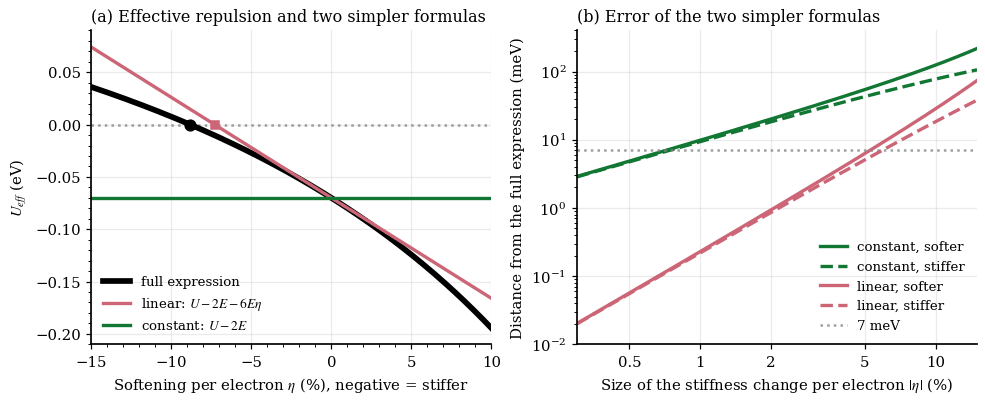

**Proposal.** Calculate how the stiffness of the lattice around a vacancy changes as it captures electrons. The aim is to fix one number, $\eta$, well enough to choose a formula for the effective repulsion between two captured electrons.

**What is at stake.** In the model drawn here, two electrons share one orbital of a vacancy and repel each other by $U=0.25$ eV. Each also pushes the surrounding atoms, with a force $F$. Against the stiffness $K$ of the empty vacancy, one electron would gain a relaxation energy $E=F^2/(2K)=0.16$ eV; two push twice as hard and would gain $4E$. Comparing one doubly occupied vacancy with two singly occupied ones gives $U_{\rm eff}=U-4E+2E=U-2E$, the green line in panel (a). Its negative value means that electrons prefer to arrive in pairs.

That result assumes equal stiffness in every charge state. The black curve instead lets the stiffness fall as $K(1-\eta n)$ with electron number $n$. The gains then become $E/(1-\eta)$ and $4E/(1-2\eta)$, while $E$ itself still refers to the empty vacancy's stiffness. The ions are classical, and the round parameters were chosen to resemble the silicon vacancy, so the curves set accuracy targets for a calculation but do not predict its outcome.

**Where the simple formulas suffice.** I take 7 meV as the tolerance, a tenth of the 70 meV attraction at $\eta=0$. In panel (b), follow the dotted line from left to right. It meets the green pair first and the salmon pair much later.

| Calculated $\eta$ | Formula to use |
|---|---|
| within about ±0.7% | constant, $U-2E$ |
| about −6% to +5% | linear, $U-2E-6E\eta$ |
| outside that range | full expression |

For another tolerance, use the slopes. The green error grows in proportion to $|\eta|$, the salmon error roughly as its square: about $14E\eta^2$. Setting this equal to 7 meV gives

$$|\eta|\approx\sqrt{\frac{0.007}{14\times0.16}}\approx5.6\%,$$

between the two salmon crossings. A tolerance of 1 meV would shrink the linear range to about 2%. If the new calculation returns a different $E$, the same estimate resets the limit.

**The sign needs its own rule.** Near $\eta=-6\%$ the black curve has only about 20 meV of attraction left, so a 7 meV error is already a third of the answer. Panel (a) offers some protection: the salmon line lies above the black curve on both sides of $\eta=0$. Within the plotted range, a negative value from the linear formula therefore guarantees a negative value from the full one. A positive value carries no such guarantee. If $\eta$ falls between the square and the circle on the zero line, the two formulas disagree about whether electrons pair, and the full expression must decide.

**The calculation**

1. Compute total energies for $n=0$, 1 and 2 with an electronic-structure method, using the same set of distorted geometries each time. Follow the tetragonal distortion $Q$ favoured by the occupied orbital, from zero to 0.05 nm. The model places the one- and two-electron minima at 0.02 and 0.04 nm. Keep both electrons in the same orbital component.

2. Fit each energy curve to $W_n(Q)=c_n-A_nQ+\tfrac12K_nQ^2$, where $c_n$ is the undistorted energy, $A_n$ the total force and $K_n$ the stiffness. A charge correction that does not depend on geometry shifts $c_n$ but leaves $A_n$ and $K_n$ untouched.

3. Obtain $\eta=\tfrac12(1-K_2/K_0)$, $E=A_1^2/(2K_0)$ and $U=c_0+c_2-2c_1$. The force in $E$ comes from the one-electron curve, but the stiffness comes from the empty vacancy. Between 2.5% and 7.5% softening, the black curve drops by about 0.06 eV, or 12 meV per percentage point of $\eta$. Knowing $K_2/K_0$ to one percentage point fixes $\eta$ to half a point, and hence $U_{\rm eff}$ to about 6 meV there. Stiffening is more forgiving, because the curve is flatter on that side.

**A check before using the table.** At each geometry, form

$$D(Q)=W_0(Q)+W_2(Q)-2W_1(Q).$$

If the force is proportional to $n$ and the stiffness changes linearly with $n$, $D$ does not depend on $Q$, even when $\eta$ is large. A slope at $Q=0$ exposes a force that is not proportional to $n$; curvature exposes a stiffness that does not follow the assumed law.

This check matters because the figure varies stiffness alone. In the same model, a 5% loss of force in the two-electron state alone would raise $U_{\rm eff}$ from −70 to about −8 meV. Such a loss is plausible if the orbital mixes with the valence band.

**Decision.** If $D$ is flat to within a few meV, take the formula from the table. If it is not, but the quadratic fits are good, abandon the single parameter $\eta$ and use the fitted quantities directly:

$$U_{\rm eff}=D(0)-\frac{A_2^2}{2K_2}+\frac{A_1^2}{K_1}.$$

If the fits themselves fail, relax each charge state fully and combine the three minimum energies as $W_0+W_2-2W_1$. Run that last comparison in every case: it tests the chosen formula against the energies it is meant to replace.